# The Anderson–Hasegawa double-exchange amplitude

An electron whose spin is locked by Hund coupling to the core spin of the site it occupies hops with an amplitude that depends on the core spins at both ends of the bond. For classical core spins the amplitude is complex. Its modulus is set by the angle between the two spins, and its phases add up around a triangle to a Berry flux. For two quantum core spins the amplitude is set by the total spin of the pair, the electron included.

## Premises and conventions

1. A finite cluster holds one electron. Each site $i$ has one orbital and a core spin $\mathbf S_i$ of magnitude $S>0$. Spins are measured in units of $\hbar$.

2. The Hamiltonian is $H=T+H_J$, with
$$T=-t\sum_{\langle ij\rangle,\mu}\left(c^\dagger_{i\mu}c_{j\mu}+c^\dagger_{j\mu}c_{i\mu}\right),\qquad H_J=-J_H\sum_i\mathbf S_i\cdot\mathbf s_i+\frac{J_HS}{2}.$$
Each bond $\langle ij\rangle$ is counted once, $\mu$ is the spin index, and $\mathbf s_i=\tfrac12\sum_{\mu\nu}c^\dagger_{i\mu}\boldsymbol\sigma_{\mu\nu}c_{i\nu}$, where $\boldsymbol\sigma$ are the Pauli matrices. The hopping $t>0$ is real and independent of spin, and $J_H>0$. The constant in $H_J$ puts its lowest level at zero.

3. Classical core spins are fixed vectors $\mathbf S_i=S\mathbf n_i$, with
$$\mathbf n_i=(\sin\alpha_i\cos\varphi_i,\ \sin\alpha_i\sin\varphi_i,\ \cos\alpha_i).$$
Quantum core spins are operators with $\mathbf S_i^2=S(S+1)$; in that case the cluster has two sites.

4. The limit $J_H/t\to\infty$ is taken at fixed $t$ and $S$.

The states whose energy stays finite in this limit are called low states. Their Hamiltonian is written
$$H_{\rm eff}=-\sum_{\langle ij\rangle}\left(t_{ij}\,d_i^\dagger d_j+t_{ji}\,d_j^\dagger d_i\right),\qquad t_{ji}=t_{ij}^*,$$
where $d_i^\dagger$ creates the low state with the electron on site $i$. Thus $t_{ij}$ belongs to the hop from $j$ to $i$, and the reverse hop has the complex conjugate amplitude.

## Statement

Under these premises three results hold.

**A. Classical core spins.** With the spinor phases chosen as in (7) below,
$$t_{ij}=t\left[\cos\frac{\alpha_i}{2}\cos\frac{\alpha_j}{2}+\sin\frac{\alpha_i}{2}\sin\frac{\alpha_j}{2}\,e^{i(\varphi_j-\varphi_i)}\right].\tag{1}$$
For any choice of these phases the modulus is
$$|t_{ij}|=t\cos\frac{\theta_{ij}}{2},\tag{2}$$
where $\theta_{ij}$, between $0$ and $\pi$, is the angle between $\mathbf n_i$ and $\mathbf n_j$.

**B. Berry flux.** For three mutually bonded sites with classical spins, no two of them antiparallel,
$$\Phi_{123}\equiv\arg\,(t_{12}t_{23}t_{31})=\frac{\Omega_{123}}{2}\pmod{2\pi}.\tag{3}$$
Here $\Omega_{123}$ is the solid angle of the spherical triangle with corners $\mathbf n_1,\mathbf n_2,\mathbf n_3$ and the shorter great-circle arcs as sides. It carries the sign of $\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3)$.

**C. Quantum core spins.** Let $S_0$ be the total spin of the two cores and the electron, and $M$ its projection. The low states have $S_0=\tfrac12,\tfrac32,\dots,2S+\tfrac12$. For each $S_0$ and $M$ there is one low state with the electron on site 1 and one with it on site 2. With a suitable choice of their relative phase, the amplitude between them is
$$t(S_0)=t\,\frac{S_0+\tfrac12}{2S+1}.\tag{4}$$
The low levels are $\pm t(S_0)$, each with degeneracy $2S_0+1$.

## Proof

### The limit of infinite Hund coupling

The operator $\mathbf s_i$ vanishes on an empty site, so $H_J$ acts on the occupied site alone. Write $\mathbf s$ for the spin of the electron.

For a classical core, $\mathbf S_i\cdot\mathbf s$ has the eigenvalues $\pm S/2$. The levels of $H_J$ are therefore $0$ and $\Delta=J_HS$.

For a quantum core, $\mathbf S_i$ and $\mathbf s$ couple to a site spin $j=S\pm\tfrac12$. Squaring $\mathbf S_i+\mathbf s$ gives
$$2\,\mathbf S_i\cdot\mathbf s=j(j+1)-S(S+1)-\tfrac34=\begin{cases}S,& j=S+\tfrac12,\\ -(S+1),& j=S-\tfrac12.\end{cases}\tag{5}$$
The levels of $H_J$ are then $0$ and $\Delta=J_H(S+\tfrac12)$.

In both cases $H_J=\Delta\,Q$, where $Q$ projects on the upper level and $P=1-Q$ on the lower one. Let $\tau$ be the operator norm of $T$, which is finite and independent of $J_H$, and take $\Delta>2\tau$. By Weyl's inequality, adding $T$ moves each eigenvalue by at most $\tau$. Hence $H$ has as many eigenvalues with $|E|\le\tau$ as the range of $P$ has dimensions, and the others are at least $\Delta-\tau$.

For an eigenvector $\psi$ of the first group, apply $P$ and $Q$ to $H\psi=E\psi$:
$$PTP\,\psi+PTQ\,\psi=E\,P\psi,\qquad QTP\,\psi+(\Delta+QTQ)\,Q\psi=E\,Q\psi.$$
On the range of $Q$ the operator $\Delta+QTQ-E$ has no eigenvalue below $\Delta-2\tau$, so it can be inverted. The second equation gives
$$Q\psi=-(\Delta+QTQ-E)^{-1}QTP\,\psi,$$
and the first becomes
$$\left[PTP-PTQ\,(\Delta+QTQ-E)^{-1}QTP\right]P\psi=E\,P\psi.$$
The norm of the second term in the bracket is at most $\tau^2/(\Delta-2\tau)$. For normalised $\psi$, the norm of $Q\psi$ is at most $\tau/(\Delta-2\tau)$. Both bounds tend to zero under premise 4. The low states therefore fill the range of $P$, and
$$H_{\rm eff}=PTP.\tag{6}$$
It remains to evaluate the matrix elements of $T$ between states of the lower Hund level.

### Classical core spins

The lower level on site $i$ has the electron spin along $\mathbf n_i$. Its spinor $z_i$ is the eigenvector with eigenvalue $+1$ of $\mathbf n_i\cdot\boldsymbol\sigma$:
$$\mathbf n_i\cdot\boldsymbol\sigma=\begin{pmatrix}\cos\alpha_i& e^{-i\varphi_i}\sin\alpha_i\\ e^{i\varphi_i}\sin\alpha_i&-\cos\alpha_i\end{pmatrix},\qquad z_i=\begin{pmatrix}\cos(\alpha_i/2)\\ e^{i\varphi_i}\sin(\alpha_i/2)\end{pmatrix}.\tag{7}$$
Indeed, by the subtraction formulas for cosine and sine, the product of the matrix and the spinor has the components $\cos(\alpha_i-\alpha_i/2)$ and $e^{i\varphi_i}\sin(\alpha_i-\alpha_i/2)$, which are those of $z_i$.

The low state on site $i$ is created by $d_i^\dagger=\sum_\mu z_{i\mu}c_{i\mu}^\dagger$. Since $T$ moves the electron without changing its spin, the matrix element on a bond is
$$\langle0|\,d_i\,T\,d_j^\dagger\,|0\rangle=-t\sum_\mu z_{i\mu}^*z_{j\mu},$$
where $|0\rangle$ is the state without the electron. By (6) this equals $-t_{ij}$, so
$$t_{ij}=t\,z_i^\dagger z_j.\tag{8}$$
Inserting the components from (7) gives (1).

For the modulus, use the projector on $z_i$. Because $\mathbf n_i\cdot\boldsymbol\sigma$ has the eigenvalues $\pm1$, this projector is
$$\rho_i=z_iz_i^\dagger=\tfrac12\left(1+\mathbf n_i\cdot\boldsymbol\sigma\right).$$
The Pauli matrices obey
$$\operatorname{tr}\sigma_a=0,\qquad \operatorname{tr}\sigma_a\sigma_b=2\delta_{ab},\qquad \operatorname{tr}\sigma_a\sigma_b\sigma_c=2i\epsilon_{abc}.\tag{9}$$
The first two relations give
$$|z_i^\dagger z_j|^2=\operatorname{tr}\rho_i\rho_j=\tfrac12\left(1+\mathbf n_i\cdot\mathbf n_j\right)=\cos^2\frac{\theta_{ij}}{2}.$$
The cosine is non-negative for $0\le\theta_{ij}\le\pi$, and (2) follows. This proves A.

For two sites, $H_{\rm eff}$ is a $2\times2$ matrix with zero diagonal, and its levels are $\pm t\cos(\theta_{12}/2)$. The lower one is $-t$ for parallel cores and rises to zero for antiparallel cores. The kinetic energy of the electron thus favours parallel alignment; this is the double-exchange interaction.

### The flux through a triangle

The eigenvalue equation leaves the phase of each spinor free. Under the gauge change $z_i\to e^{i\lambda_i}z_i$, equation (8) gives
$$t_{ij}\to e^{i(\lambda_j-\lambda_i)}\,t_{ij}.$$
The phase of a single bond can therefore be given any value. In a product around a closed loop each $\lambda_i$ occurs once with each sign, so the product is gauge invariant. For a triangle it is
$$t_{12}t_{23}t_{31}=t^3\,(z_1^\dagger z_2)(z_2^\dagger z_3)(z_3^\dagger z_1)=t^3\operatorname{tr}\rho_1\rho_2\rho_3.$$

Expand the three projectors, which bring a common factor $\tfrac18$, and apply (9). The term without a Pauli matrix has trace $2$, and the terms with one have trace zero. Each term with two gives $2\,\mathbf n_i\cdot\mathbf n_j$, and the term with three gives $2i\,\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3)$. Hence
$$t_{12}t_{23}t_{31}=\frac{t^3}{4}\,(D+iC),\tag{10}$$
with
$$D=1+\mathbf n_1\cdot\mathbf n_2+\mathbf n_2\cdot\mathbf n_3+\mathbf n_3\cdot\mathbf n_1,\qquad C=\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3).$$
By (2) the product is nonzero when no two spins are antiparallel, so its argument is defined. The Euler–Eriksson formula for the signed area of a spherical triangle, whose corners are unit vectors joined by the shorter arcs, reads $\Omega_{123}=2\arg(D+iC)$. Together with (10) it gives (3), which proves B.

The quantity $C$ is the scalar spin chirality. For coplanar spins $C=0$, the product (10) is real, and the flux is $0$ or $\pi$. Reversing all three spins keeps $D$ and changes the sign of $C$, so it reverses the flux. A common rotation of the spins changes neither $D$ nor $C$.

The flux enters the spectrum. For an isolated triangle, expansion of the $3\times3$ determinant gives
$$\det(E-H_{\rm eff})=E^3-\left(|t_{12}|^2+|t_{23}|^2+|t_{31}|^2\right)E+2\,|t_{12}t_{23}t_{31}|\cos\Phi_{123}.$$

### Quantum core spins

The state space of the pair is the product of the electron's position, site 1 or site 2, and the space of the three spins $\mathbf S_1,\mathbf S_2,\mathbf s$. The hopping changes the position and acts as the identity on the spins. With the electron on site $i$, a low state has $j=S+\tfrac12$ there. By (5) the projector on such spin states is
$$\Pi_i=\frac{S+1+2\,\mathbf S_i\cdot\mathbf s}{2S+1},\tag{11}$$
since this operator equals $1$ for $j=S+\tfrac12$ and $0$ for $j=S-\tfrac12$.

**Reduction to an overlap.** Both $T$ and $\Pi_i$ commute with the total spin $\mathbf S_1+\mathbf S_2+\mathbf s$, so each sector $(S_0,M)$ can be treated separately. Coupling the site spin $S+\tfrac12$ to the other core spin $S$ yields each value $S_0=\tfrac12,\dots,2S+\tfrac12$ once. Within a sector, $\Pi_i$ therefore projects on a single normalised spin state $|\chi_i\rangle$. By (6) the amplitude is
$$t(S_0)=t\,\langle\chi_1|\chi_2\rangle.$$

**A basis adapted to both sites.** Couple the cores first, to $\mathbf L=\mathbf S_1+\mathbf S_2$ with $L=0,1,\dots,2S$, and then add the electron. Put $K=S_0+\tfrac12$, an integer from $1$ to $2S+1$. The sector is spanned by a state $|a\rangle$ with $L=K-1$ and a state $|b\rangle$ with $L=K$. The second is absent for $K=2S+1$.

Let $X$ be the operator that exchanges the two core spins. By the exchange symmetry of the Clebsch–Gordan coefficients, a state of given $L$ is an eigenstate of $X$ with eigenvalue $(-1)^{2S-L}$. So $|a\rangle$ and $|b\rangle$ have opposite exchange parity.

**The weights of the two basis states.** Since $X\mathbf S_1X=\mathbf S_2$, the operators $\mathbf S_1\cdot\mathbf s$ and $\mathbf S_2\cdot\mathbf s$ have equal expectation values in an eigenstate of $X$. Their sum is $\mathbf L\cdot\mathbf s$, so in either basis state
$$\langle2\,\mathbf S_1\cdot\mathbf s\rangle=\langle\mathbf L\cdot\mathbf s\rangle=\tfrac12\left[S_0(S_0+1)-L(L+1)-\tfrac34\right].$$
With $S_0(S_0+1)=K^2-\tfrac14$, this is $(K-1)/2$ in $|a\rangle$ and $-(K+1)/2$ in $|b\rangle$.

Write $|\chi_1\rangle=u|a\rangle+v|b\rangle$, choosing the phases of the basis states so that $u,v\ge0$. Within the sector $\Pi_1=|\chi_1\rangle\langle\chi_1|$, and (11) gives
$$u^2=\langle a|\Pi_1|a\rangle=\frac{S+1+(K-1)/2}{2S+1}=\frac12\left(1+\frac{K}{2S+1}\right),$$
$$v^2=\langle b|\Pi_1|b\rangle=\frac{S+1-(K+1)/2}{2S+1}=\frac12\left(1-\frac{K}{2S+1}\right).$$
The weights add up to one. At $K=2S+1$ these expressions give $u=1$ and $v=0$, so they also cover the sector in which $|b\rangle$ is absent.

**The overlap.** Because $\Pi_2=X\Pi_1X$, the state $|\chi_2\rangle$ equals $X|\chi_1\rangle$ up to a phase. The exchange reverses the relative sign of $|a\rangle$ and $|b\rangle$, so we may take $|\chi_2\rangle=u|a\rangle-v|b\rangle$. Then
$$\langle\chi_1|\chi_2\rangle=u^2-v^2=\frac{K}{2S+1}=\frac{S_0+\tfrac12}{2S+1},$$
which is (4). The two full states have the electron on different sites and are orthogonal, so $H_{\rm eff}$ in the sector is a $2\times2$ matrix with zero diagonal and eigenvalues $\pm t(S_0)$. These do not depend on $M$, which gives the degeneracy $2S_0+1$. This proves C.

The negative levels $-t(S_0)$ form a ladder of equal steps $t/(2S+1)$. The ground level $-t$ belongs to the largest total spin, $S_0=2S+\tfrac12$. The smallest amplitude, at $S_0=\tfrac12$, is $t/(2S+1)$ and is nonzero for finite $S$. For $S=1$ the three amplitudes are $t/3$, $2t/3$ and $t$.

### The classical limit of the quantum amplitude

In a state of given $L$, define the angle between the cores by $\mathbf S_1\cdot\mathbf S_2=S(S+1)\cos\theta$. Squaring $\mathbf L$ gives
$$L(L+1)=2S(S+1)(1+\cos\theta)=4S(S+1)\cos^2\frac{\theta}{2}.$$
As $S\to\infty$ at fixed $\theta$, the ratio $L/(2S)$ tends to $\cos(\theta/2)$. Since $K$ is $L$ or $L+1$, the ratio $K/(2S+1)$ has the same limit. Equation (4) thus goes over into the modulus (2).

## Illustration: Berry flux on a pyrochlore tetrahedron

The pyrochlore lattice is a network of corner-sharing tetrahedra. As a model for a pyrochlore magnet such as Nd₂Mo₂O₇, take one isolated tetrahedron with classical core spins. Its assumed parameters are the hopping $t$ = 100 meV, the edge length $\ell$ = 0.35 nm and a tilt $\alpha$ = 0.2 rad of each spin from the $z$ axis. The spin pattern below is also assumed, and the results belong to the model, not to the compound.

The sites $k=1,2,3,4$ lie at $\ell/\sqrt8$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,-1,1)$ and $(-1,1,-1)$. Spins 1 and 3 tilt from $z$ towards the outward radial direction of their sites, and spins 2 and 4 towards the inward one. The four spins then form an umbrella with
$$\alpha_k=\alpha,\qquad \varphi_k=\frac{\pi}{4}+(k-1)\frac{\pi}{2}.$$

**Bonds.** With site labels taken modulo 4, equation (1) gives
$$t_{k,k+1}=t\left(\cos^2\frac\alpha2+i\sin^2\frac\alpha2\right)=|t_{12}|\,e^{i\gamma},\qquad \tan\gamma=\tan^2\frac\alpha2,$$
$$t_{k,k+2}=t\left(\cos^2\frac\alpha2-\sin^2\frac\alpha2\right)=t\cos\alpha.$$
The angles between the spins follow from $\cos\theta_{12}=\cos^2\alpha$ and $\theta_{13}=2\alpha$.

| Bonds | Angle between spins (rad) | Modulus (meV) | Phase (rad) |
|---|---|---|---|
| 12, 23, 34, 41 | 0.282 | 99.01 | 0.0101 |
| 13, 24 | 0.400 | 98.01 | 0 |

**Flux.** Each of the faces 123, 234, 341 and 412, taken in that order, contains two bonds of phase $\gamma$ and one real positive bond. Each carries the flux
$$\Phi=2\gamma=2\arctan\left(\tan^2\frac\alpha2\right).$$
Equation (10) gives the same value, with $C=2\sin^2\alpha\cos\alpha$ and $D=4\cos^2\alpha$. Numerically $\Phi$ = 0.0201 rad, and the three spins of a face span a solid angle of 0.0403 sr.

Seen from outside the tetrahedron, the orders 234 and 412 run anticlockwise, and 123 and 341 run clockwise. The outward fluxes are thus $+\Phi$ on two faces and $-\Phi$ on the other two, with sum zero.

By the Peierls substitution, a magnetic field with component $B_\perp$ normal to a face of area $A=\sqrt3\,\ell^2/4$ gives a loop phase of magnitude $eB_\perp A/\hbar$, where $e$ is the elementary charge. The Berry flux on one face therefore corresponds to $B_\perp=\hbar\Phi/(eA)$ = 250 T.

**Levels.** The amplitudes depend on the difference of the site labels, so the eigenvectors are $\psi_k=\tfrac12e^{iqk}$ with $q=0,\pm\pi/2,\pi$. Their energies are
$$E(q)=-2|t_{12}|\cos(q+\gamma)-t\cos\alpha\,\cos2q.$$
This gives $E(0)=-t(1+2\cos\alpha)$ = −296.0 meV, $E(-\pi/2)=t(2\cos\alpha-1)$ = 96.01 meV, and $E(\pi/2)=E(\pi)=t$.

The states $q=\pm\pi/2$ circulate in opposite senses around the path $1\to2\to3\to4\to1$. With the same moduli and $\gamma=0$ they would be degenerate. The Berry flux separates them by
$$E(\pi/2)-E(-\pi/2)=4|t_{12}|\sin\frac{\Phi}{2}=4t\sin^2\frac\alpha2,$$
which in this model is 3.99 meV.

The gap between the two circulating states opens quadratically with the tilt and reaches $2t$ at $\alpha=\pi/2$, where $E(-\pi/2)$ meets the ground level $E(0)$ at $-t$. The plot shows the levels of the tetrahedron against $\alpha$ at fixed $t$ = 100 meV, together with the energy $t\cos\alpha$ that both circulating states would have with the same moduli and $\gamma=0$. The Berry flux shifts one state up and the other down from this energy by equal amounts.

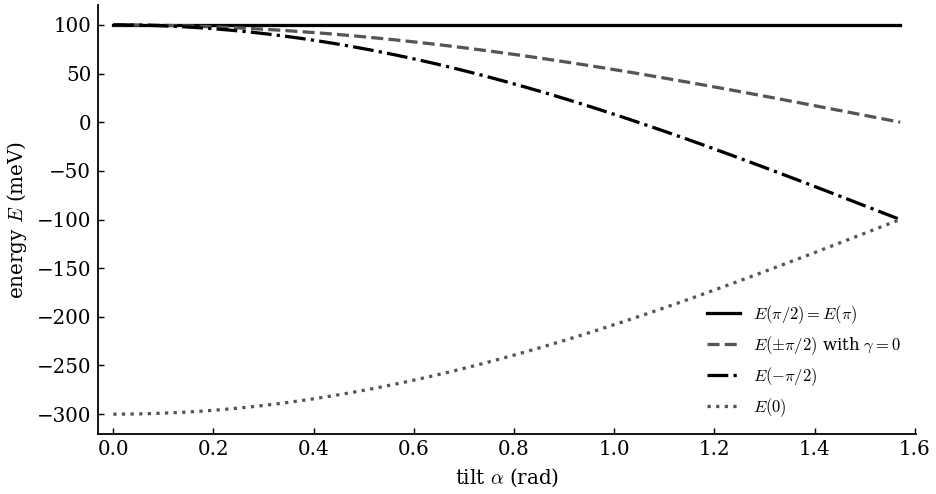

